## How much does carrier degeneracy change the segregation of a donor between silicon and its oxide?

**Question**

Define the segregation coefficient as $m=C_{\rm Si}/C_{\rm ox}$, the dopant concentration in the silicon divided by that in the oxide. For a singly ionised donor that enters the oxide as a dilute neutral species, equilibrium gives

$$m=m_i\,\frac{n_i}{n},$$

where $n$ is the electron density, $n_i$ its intrinsic value and $m_i$ the segregation coefficient of intrinsic silicon. In strongly extrinsic silicon $n\approx C_{\rm Si}$, so $C_{\rm ox}$ grows as $C_{\rm Si}^2$.

I want to apply this to antimony at 3 × 10¹⁹ cm⁻³ and 1000 °C. Where does the derivation assume Boltzmann statistics for the carriers, what is the first correction from Fermi–Dirac statistics, and how large is it in my case?

---

**Answer**

Boltzmann statistics enters when the Fermi level is traded for the carrier densities. Dropping it lowers $m$, by 3.3 % at your concentration in a model whose assumed band parameters are given below.

### Premises

1. The dopant is in equilibrium across the interface at fixed temperature and oxygen chemical potential. $C_{\rm Si}$, $n$ and the hole density $p$ refer to the neutral silicon outside any space-charge layer.
2. The dopant forms an ideal dilute solution in each phase, with standard chemical potentials independent of doping. In the silicon every dopant atom is an ion $D^+$; in the oxide it is a neutral species containing one dopant atom.
3. The bands are parabolic and rigid: the gap $E_g$ and the effective densities of states $N_c$ and $N_v$ do not depend on doping.
4. Electrons and holes obey Boltzmann statistics.

I keep the first three and drop the fourth.

### Where the assumption enters

A donor that leaves the silicon takes an electron with it, $D^+ + e^-\rightleftharpoons D^0_{\rm ox}$, so equilibrium requires $\mu_{D^+}+E_F=\mu_{\rm ox}$. With $\phi$ the electrostatic potential in the silicon and $q$ the elementary charge, the electrochemical potentials of the dopant are

$$\mu_{D^+}=\mu^\circ_{\rm Si}+q\phi+kT\ln\frac{C_{\rm Si}}{N_{\rm Si}},\qquad \mu_{\rm ox}=\mu^\circ_{\rm ox}+kT\ln\frac{C_{\rm ox}}{N_{\rm ox}},$$

where $N_{\rm Si}$ and $N_{\rm ox}$ are site densities. Write the conduction-band edge as $E_c=E_c^\circ-q\phi$ and define $\eta=(E_F-E_c)/kT$. The potential cancels from the equilibrium condition, which becomes

$$C_{\rm ox}=K\,C_{\rm Si}\,e^{\eta},\qquad K=\frac{N_{\rm ox}}{N_{\rm Si}}\exp\frac{\mu^\circ_{\rm Si}+E_c^\circ-\mu^\circ_{\rm ox}}{kT}.$$

$K$ is independent of doping. As $C_{\rm Si}\to0$, $\eta$ tends to its intrinsic value $\eta_i$ and $m$ to $m_i$, so

$$m=m_i\,e^{-y},\qquad y=\eta-\eta_i. \tag{1}$$

Equation (1) has not used premise 4. The statistics is needed to find $y$ from the neutrality condition

$$n-p=C_{\rm Si}. \tag{2}$$

Define $\zeta=(E_v-E_F)/kT=-\eta-E_g/kT$ for the holes, so that $\zeta-\zeta_i=-y$. Premise 4 says $n=N_ce^{\eta}$ and $p=N_ve^{\zeta}$, that is, $n=n_ie^{y}$ and $p=n_ie^{-y}$.

The assumption therefore acts twice. It replaces $e^{-y}$ in (1) by $n_i/n$, which gives your formula. It also supplies $np=n_i^2$, which together with (2) fixes the densities. Marking Boltzmann values with a subscript 0,

$$n_0=\frac{\sqrt{C_{\rm Si}^2+4n_i^2}+C_{\rm Si}}{2},\qquad p_0=n_0-C_{\rm Si},\qquad y_0=\ln\frac{n_0}{n_i},\qquad m_0=m_i\frac{n_i}{n_0}. \tag{3}$$

For $C_{\rm Si}\gg n_i$ this gives the square law $C_{\rm ox}=C_{\rm Si}^2/(m_in_i)$.

### The first correction

As a convention, I compare the two statistics at the same $m_i$ and the same intrinsic density $n_i$, so that they agree in the limit of light doping.

With Fermi–Dirac statistics, $n=N_c\mathcal F(\eta)$ and $p=N_v\mathcal F(\zeta)$, where

$$\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{1+e^{x-\eta}}.$$

For $\eta<0$ the occupation factor expands as a geometric series in $e^{\eta-x}$, and integrating term by term gives

$$\mathcal F(\eta)=\sum_{j=1}^\infty\frac{(-1)^{j+1}e^{j\eta}}{j^{3/2}}=e^\eta\left(1-a\,e^\eta+\dots\right),\qquad a=\frac1{\sqrt8}.$$

Take the logarithm and replace $e^\eta$ by $n/N_c$ in the small term:

$$\eta=\ln\frac{n}{N_c}+a\,\frac{n}{N_c}+O\!\left(\frac{n^2}{N_c^2}\right).$$

The same expansion holds for $\zeta$ in terms of $p/N_v$. Subtracting the intrinsic values gives, to first order in the carrier densities divided by $N_c$ and $N_v$,

$$y=\ln\frac{n}{n_i}+a\,\frac{n-n_i}{N_c},\qquad -y=\ln\frac{p}{n_i}+a\,\frac{p-n_i}{N_v}. \tag{4}$$

The first of these turns (1) into

$$m=m_i\,\frac{n_i}{n}\,\exp\!\left(-a\,\frac{n-n_i}{N_c}\right). \tag{5}$$

Equation (5) repairs the first use of premise 4. The second needs repair too, because adding the two relations in (4) shows that $np$ now departs from $n_i^2$.

Put $y=y_0+\delta$. By (2), both carrier densities change by the same amount $\nu$ at fixed $C_{\rm Si}$, so $n=n_0+\nu$ and $p=p_0+\nu$. Both $\delta$ and $\nu$ are first-order quantities, and linearising (4) gives

$$\delta=\frac{\nu}{n_0}+a\,\frac{n_0-n_i}{N_c},\qquad -\delta=\frac{\nu}{p_0}+a\,\frac{p_0-n_i}{N_v}.$$

Multiply the first by $n_0$, the second by $p_0$, and subtract to eliminate $\nu$:

$$\boxed{\,m=m_0\,e^{-\delta},\qquad \delta=\frac{a}{n_0+p_0}\left[\frac{n_0(n_0-n_i)}{N_c}+\frac{p_0(n_i-p_0)}{N_v}\right]} \tag{6}$$

This holds under premises 1–3 for $n_0\ll N_c$ and $n_i\ll N_v$.

### What follows from it

**Sign and bound.** Since $p_0<n_i<n_0$, both $n_0-n_i$ and $n_i-p_0$ lie between 0 and $C_{\rm Si}$. The weights $n_0/(n_0+p_0)$ and $p_0/(n_0+p_0)$ add to one, so the first-order correction satisfies

$$0<\delta<\frac{a\,C_{\rm Si}}{\min(N_c,N_v)}. \tag{7}$$

Doping thus raises the Fermi level further than Boltzmann statistics predicts, and by (1) more dopant goes into the oxide.

**The square law.** For $n_i\ll C_{\rm Si}\ll N_c$, equation (6) reduces to $\delta=aC_{\rm Si}/N_c$. The oxide concentration and its logarithmic slope $s=d\ln C_{\rm ox}/d\ln C_{\rm Si}$ are then

$$C_{\rm ox}=\frac{C_{\rm Si}^2}{m_in_i}\,e^{aC_{\rm Si}/N_c},\qquad s=2+a\,\frac{C_{\rm Si}}{N_c}.$$

Without either limit, differentiating (1) and (2) gives

$$s=1+\frac{C_{\rm Si}}{N_c\mathcal F'(\eta)+N_v\mathcal F'(\zeta)}, \tag{8}$$

whose Boltzmann form is $s_0=1+C_{\rm Si}/(n_0+p_0)$.

**Acceptors.** For $A^-+h^+\rightleftharpoons A^0_{\rm ox}$ the hole contributes $-E_F$ to the equilibrium condition, so $m=m_ie^{y}$. Equations (5) and (6) carry over with $n\leftrightarrow p$ and $N_c\leftrightarrow N_v$.

### Size for antimony at 3 × 10¹⁹ cm⁻³ and 1000 °C

I treat antimony as the donor of premise 2, in a model silicon with these assumed round values at that temperature: $N_c$ = 2.5 × 10²⁰ cm⁻³, $N_v$ = 1.5 × 10²⁰ cm⁻³ and $n_i$ = 7 × 10¹⁸ cm⁻³. The numbers that follow are the model's. No value of $m_i$ is needed, because it cancels from $m/m_0$.

Equation (3) gives $n_0$ = 3.16 × 10¹⁹ cm⁻³ and $p_0$ = 1.55 × 10¹⁸ cm⁻³, so the expansion parameter $n_0/N_c$ is 0.126. In (6) the electron term contributes 0.0331 and the hole term 0.0006, for a total $\delta$ = 0.0337. With $kT$ = 110 meV, this is an extra rise of the Fermi level of 3.7 meV.

To find what the higher orders add, I fix $\eta_i$ and $\zeta_i$ from $N_c\mathcal F(\eta_i)=N_v\mathcal F(\zeta_i)=n_i$ and solve

$$N_c\mathcal F(\eta_i+y)-N_v\mathcal F(\zeta_i-y)=C_{\rm Si}$$

numerically, without expanding $\mathcal F$.

| Treatment | $y$ | $m/m_i$ |
|---|---|---|
| Boltzmann, equation (3) | 1.5058 | 0.22185 |
| First order, equation (6) | 1.5395 | 0.21450 |
| Unexpanded Fermi–Dirac | 1.5394 | 0.21452 |

The first-order $\delta$ differs from the numerical $y-y_0$ by 0.3 % of the latter. The numerical solution puts the Fermi level 0.222 eV below the conduction-band edge, so the condition $\eta<0$ for the series is met. For any other $n_i$ within the range of (6), the bound (7) keeps $\delta$ below 0.071.

The linearisation that leads to (6) can be tested at other concentrations too: the plot compares its $\delta$ with the numerical $y-y_0$ as $C_{\rm Si}$ varies, with $N_c$, $N_v$ and $n_i$ held at their assumed values for 1000 °C. The two curves nearly coincide over the whole range and stay below the bound (7). The simpler form $aC_{\rm Si}/N_c$ is approached only for $C_{\rm Si}\gg n_i$; at your concentration it gives 0.0424 against 0.0337 from (6).

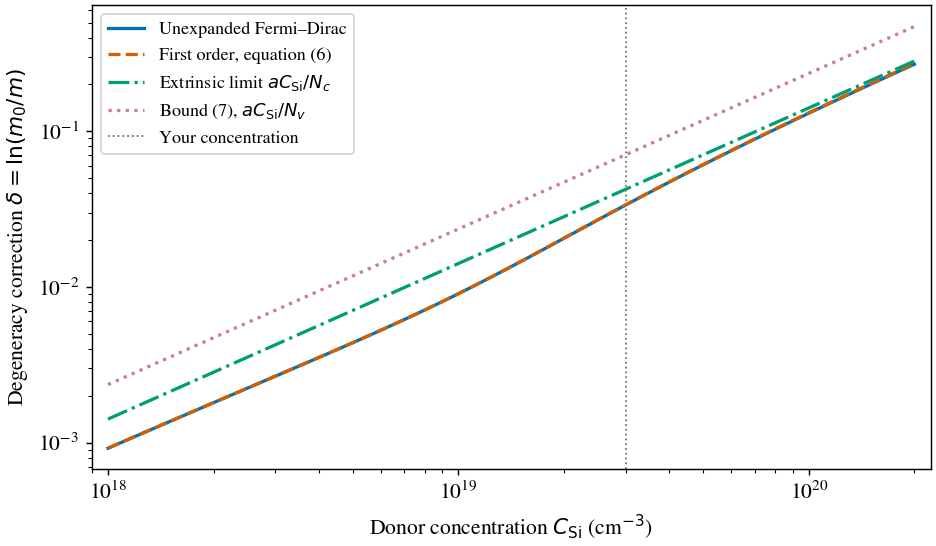

Measured against the pure square law, the oxide concentration is

$$C_{\rm ox}=\frac{C_{\rm Si}^2}{m_in_i}\cdot\frac{n_0}{C_{\rm Si}}\cdot e^{\delta}.$$

The factor $n_0/C_{\rm Si}$ = 1.052 comes from thermally generated carriers, and here it is larger than the degeneracy factor $e^\delta$ = 1.034. Degeneracy raises the slope (8) from 1.91 to 1.95, which is still below 2.

At the given antimony concentration, the first Fermi–Dirac correction therefore **lowers $m$ by 3.3 % and raises $C_{\rm ox}$ by 3.4 %** relative to the Boltzmann result (3).